A metal via of radius $a=5$ µm, cooled by 200 K, pulls on the silicon around it through a soft liner 1, 2 or 4 µm thick. The model is linear elastic, with perfect bonding, deep inside a thick wafer. Without a liner, the silicon wall stress is $S_0=338$ MPa. Cover the legend in (b): which thickness belongs to each curve, and which liner leaves the least silicon above a given limit?

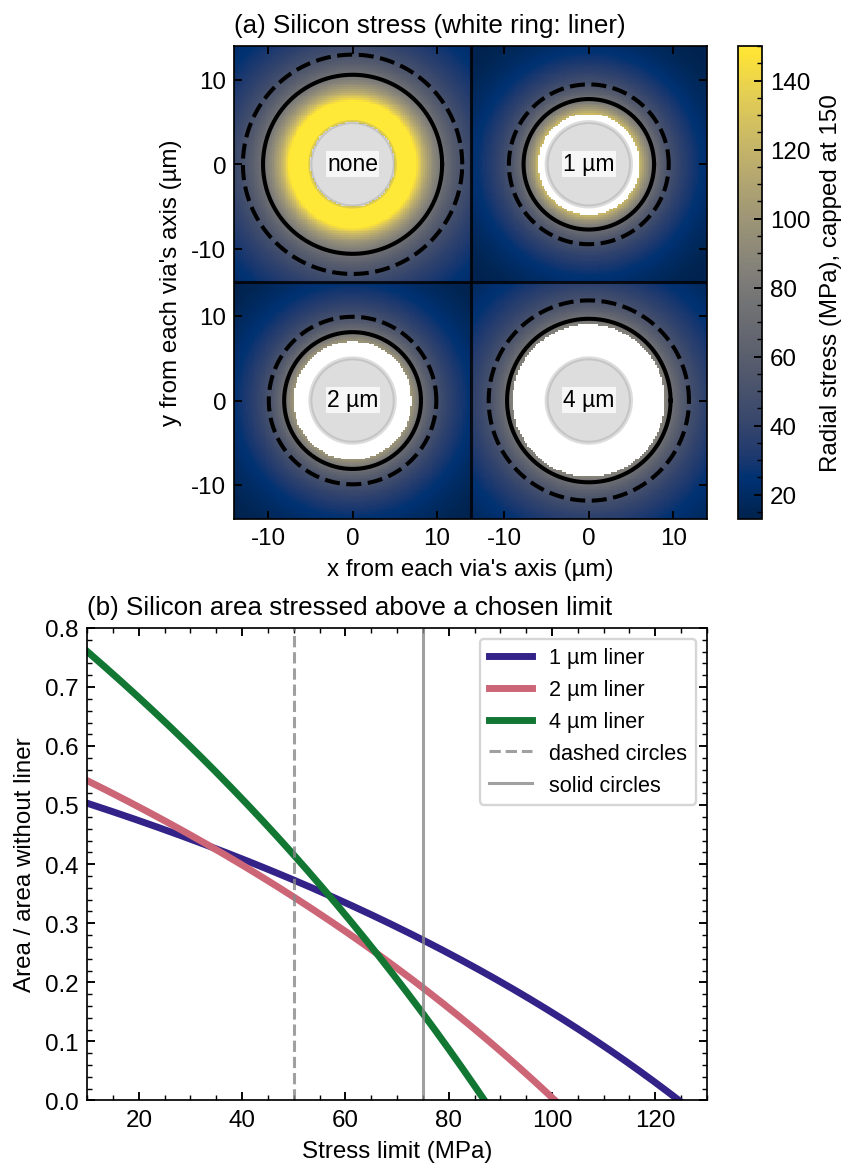

**Reasoning.** A curve reaches zero when the limit $\sigma$ equals its wall stress $S$. Outside the liner, at $r>b$, stress falls as $1/r^2$, so the overstressed area is $\pi b^2(S/\sigma-1)$. Dividing by the unlined area gives the plotted ratio $R$, hence

$$b^2=a^2R\,\frac{S_0-\sigma}{S-\sigma}.$$

Green ends near 87 MPa and meets the dashed line near $R=0.41$. Thus $b^2\approx25(0.41)(288/37)\approx80$ µm², so $b\approx8.9$ µm: the 4 µm liner. The same two readings identify salmon as 2 µm and dark blue as 1 µm.

Now follow the lowest curve from left to right. The choice passes from 1 to 2 to 4 µm, changing at two of the three crossings. Low limits favour a weak distant field; high limits favour a low wall stress.

If the liner's own footprint also counts, compare whole circles in (a): 1 µm wins at both marked limits.